# Algebraic lateral tail of interstitial injection under a mask

## Problem

A long oxidising stripe of width $w$ injects silicon self-interstitials into a wafer whose remaining surface is masked. The wafer is modelled as the half-space $z\ge 0$, with $x$ measured across the surface from the centre of the stripe. Let $C(x,z)$ be the excess of the interstitial concentration over its equilibrium value. The premises are:

- steady state, constant diffusivity $D$, and no loss in the bulk;
- no variation along the stripe;
- a loss flux $kC$ at the surface, with the same $k$ under the stripe and under the mask;
- a source flux $g(x)=g$ for $|x|<w/2$ and $g(x)=0$ elsewhere;
- an excess that vanishes far from the stripe.

Flux into the silicon counts as positive. The equations are therefore

$$\frac{\partial^2 C}{\partial x^2}+\frac{\partial^2 C}{\partial z^2}=0,\qquad -D\,\frac{\partial C}{\partial z}\bigg|_{z=0}=g(x)-kC(x,0).$$

Write $\lambda=D/k$, which is a length.

**(a)** Show by two different methods that, for $x\gg\lambda$ and $x\gg w$,

$$\boxed{C(x,0)\simeq\frac{g\,w\,D}{\pi k^2x^2}}$$

**(b)** Evaluate the excess for $w=$ 1 µm and $\lambda=$ 3 µm.

**(c)** Find the fraction of the injected interstitials that is lost at the surface beyond a large distance $X$ on either side.

## Solution to (a), first route: Fourier modes and a line source

**Step 1: response of one mode.** Replace the stripe by a line source of unit strength, $g(x)\to\delta(x)$, and call the resulting surface excess $K(x)$. With the convention $\hat C(q,z)=\int_{-\infty}^{\infty}C\,e^{-iqx}\,dx$, Laplace's equation becomes $\partial_z^2\hat C=q^2\hat C$. The solution that does not grow with depth is $\hat C=A(q)\,e^{-|q|z}$. The surface condition then reads

$$D|q|A=1-kA\quad\Rightarrow\quad A(q)=\frac{1}{k+D|q|}.$$

**Step 2: back to real space.** Since $A$ is even in $q$, the inverse transform at distance $r>0$ from the line is

$$K(r)=\frac{1}{2\pi}\int_{-\infty}^{\infty}\frac{e^{iqr}}{k+D|q|}\,dq=\frac{1}{\pi k}\int_0^\infty F(q)\cos(qr)\,dq,\qquad F(q)=\frac{1}{1+\lambda q}.$$

The integral converges for $r>0$ because $F$ falls monotonically to zero.

**Step 3: integrate by parts.** $F$ and its derivatives vanish at infinity. Two integrations by parts give

$$\int_0^\infty F\cos(qr)\,dq=-\frac{F'(0)}{r^2}-\frac{1}{r^2}\int_0^\infty F''\cos(qr)\,dq,\qquad F'(0)=-\lambda.$$

A third integration by parts bounds the remaining integral:

$$\left|\int_0^\infty F''\cos(qr)\,dq\right|=\frac1r\left|\int_0^\infty F'''\sin(qr)\,dq\right|\le\frac1r\int_0^\infty\frac{6\lambda^3}{(1+\lambda q)^4}\,dq=\frac{2\lambda^2}{r}.$$

Hence

$$K(r)=\frac{\lambda}{\pi k r^2}\,(1+\varepsilon),\qquad |\varepsilon|\le\frac{2\lambda}{r}.$$

The leading term comes from the slope $F'(0)$, that is, from the kink of $1/(k+D|q|)$ at $q=0$.

**Step 4: sum over the stripe.** The equations are linear, so for $x>w/2$

$$C(x,0)=g\int_{-w/2}^{w/2}K(x-x')\,dx'.$$

The leading term requires

$$\int_{-w/2}^{w/2}\frac{dx'}{(x-x')^2}=\frac{1}{x-w/2}-\frac{1}{x+w/2}=\frac{w}{x^2-w^2/4}.$$

Every point of the stripe lies at least $x-w/2$ away, so

$$C(x,0)=\frac{g\lambda}{\pi k}\,\frac{w}{x^2-w^2/4}\,(1+\bar\varepsilon),\qquad|\bar\varepsilon|\le\frac{2\lambda}{x-w/2}.$$

When $\lambda/x\to0$ and $w/x\to0$, the correction $\bar\varepsilon$ vanishes and the denominator tends to $x^2$. With $\lambda=D/k$ this is the boxed result.

## Solution to (a), second route: an auxiliary harmonic function

**Step 1: remove the mixed boundary condition.** Define

$$u(x,z)=C-\lambda\,\frac{\partial C}{\partial z}.$$

Since $\lambda$ is constant and $C$ is harmonic, $u$ is harmonic too. Dividing the surface condition by $k$ gives its boundary value directly:

$$u(x,0)=\frac{g(x)}{k}.$$

The problem for $u$ has a prescribed surface value. Poisson's formula for a bounded harmonic function in the half-space gives

$$u(x,z)=\frac{g}{\pi k}\int_{-w/2}^{w/2}\frac{z}{(x-x')^2+z^2}\,dx'.$$

**Step 2: recover $C$.** At fixed $x$ the definition of $u$ is a first-order equation in $z$:

$$\frac{\partial}{\partial z}\left(e^{-z/\lambda}C\right)=-\frac1\lambda\,e^{-z/\lambda}u.$$

Integrate from $z$ to infinity. The upper limit contributes nothing because $C$ is bounded. At the surface, with integration variable $\lambda s$,

$$C(x,0)=\int_0^\infty e^{-s}\,u(x,\lambda s)\,ds.$$

**Step 3: the full surface profile.** Inserting $u$ and integrating over $x'$ gives a difference of two arctangents. For $x>w/2$ they combine into one:

$$\frac{k\,C(x,0)}{g}=\frac1\pi\int_0^\infty e^{-s}\arctan\!\left(\frac{w\lambda s}{x^2-w^2/4+\lambda^2s^2}\right)ds.\tag{1}$$

**Step 4: the tail.** Before the integration over $x'$, the kernel at distance $r=x-x'$ obeys, for $s>0$,

$$\frac{\lambda s}{r^2}\left(1-\frac{\lambda^2s^2}{r^2}\right)<\frac{\lambda s}{r^2+\lambda^2s^2}<\frac{\lambda s}{r^2}.$$

Multiply by $e^{-s}$ and integrate, using $\int_0^\infty s\,e^{-s}ds=1$ and $\int_0^\infty s^3e^{-s}ds=6$. Then integrate over the stripe, with $r\ge x-w/2$ in the correction:

$$\frac{g\lambda}{\pi k}\,\frac{w}{x^2-w^2/4}\left[1-\frac{6\lambda^2}{(x-w/2)^2}\right]<C(x,0)<\frac{g\lambda}{\pi k}\,\frac{w}{x^2-w^2/4}.\tag{2}$$

Both bounds approach $g w\lambda/(\pi k x^2)=g w D/(\pi k^2x^2)$ when $x\gg\lambda$ and $x\gg w$. This is the boxed result again.

**The tail is not exponential.** For any fixed length $\ell>0$, the product $e^{x/\ell}\,C(x,0)$ grows without limit, because $e^{x/\ell}/x^2$ does. Doubling $x$ in the tail divides the excess by 4. The local decay length of the boxed expression is

$$-\frac{C}{\partial C/\partial x}=\frac{x}{2},$$

which increases with distance instead of settling at $\lambda$.

## Solution to (b)

A convenient unit of concentration is $g/k$. It is the excess under a surface that oxidises everywhere, since the constant $C=g/k$ satisfies Laplace's equation and balances source and loss. In this unit the tail is

$$\frac{kC}{g}\simeq\frac{w\lambda}{\pi x^2},$$

so $D$ and $k$ are not needed separately. The table compares it with the full profile (1).

| $x$ (µm) | $kC/g$ from (1) | $w\lambda/(\pi x^2)$ | tail / full |
|---|---|---|---|
| 10 | 0.00712 | 0.00955 | 1.341 |
| 30 | 0.00101 | 0.00106 | 1.054 |
| 100 | 9.50 × 10⁻⁵ | 9.55 × 10⁻⁵ | 1.005 |

At these three distances the tail formula lies above the full profile, and the ratio moves towards 1 as $x$ increases. The stripe is narrower than $\lambda$ here, but the derivation did not use that ordering: $w$ and $\lambda$ must each be small compared with $x$.

The tail formula lies well above the full profile (1) near the stripe and merges with it at large $x$. Both are plotted as $kC/g$ on logarithmic axes, with $w=$ 1 µm and $\lambda=$ 3 µm held fixed. At the marked distance $x=\lambda$ the two curves are still clearly apart.

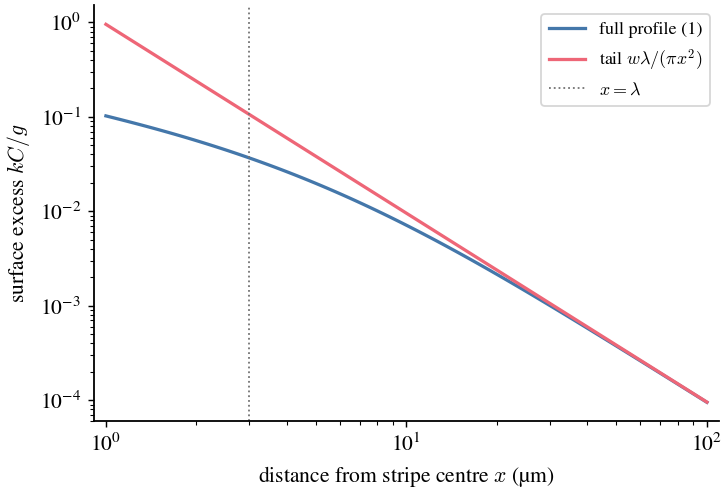

## Solution to (c)

Per unit length of stripe, $gw$ interstitials are injected per unit time. In steady state without bulk loss the surface removes the same number: the mode $q=0$ of the first route gives $k\int C(x,0)\,dx=gw$. The fraction lost beyond $X$ on the two sides together is, for $X\gg\lambda$ and $X\gg w$,

$$\frac{2k}{gw}\int_X^\infty C(x,0)\,dx\simeq\frac{2\lambda}{\pi}\int_X^\infty\frac{dx}{x^2}=\frac{2\lambda}{\pi X}.$$

The width of the stripe has cancelled. For $X=$ 100 µm the fraction is 1.91 %. It falls as $1/X$, one power more slowly than the local excess.

## What each route assumes

**Both routes** use all the premises listed in the problem. In particular, the loss is linear in $C$, $k$ is the same along the whole surface, and the half-space has no back surface.

**The first route** assumes in addition that the excess has a Fourier transform along $x$. Uniform $k$ enters because it lets each mode $q$ satisfy the surface condition separately. The line-source response is then summed by linearity. The tail follows from the behaviour of the transform at $q=0$, with a correction bounded by a term of first order in $\lambda/r$.

**The second route** assumes that $C$ and $\partial C/\partial z$ are bounded, so that Poisson's formula applies to $u$ and the growing solution $e^{z/\lambda}$ is excluded. Uniform $k$ enters because $\lambda$ must be constant for the surface condition to fix $u(x,0)$ while $u$ remains harmonic. No Fourier transform is used. The route yields the full profile (1) and the two-sided bounds (2), whose correction is of second order in $\lambda/(x-w/2)$.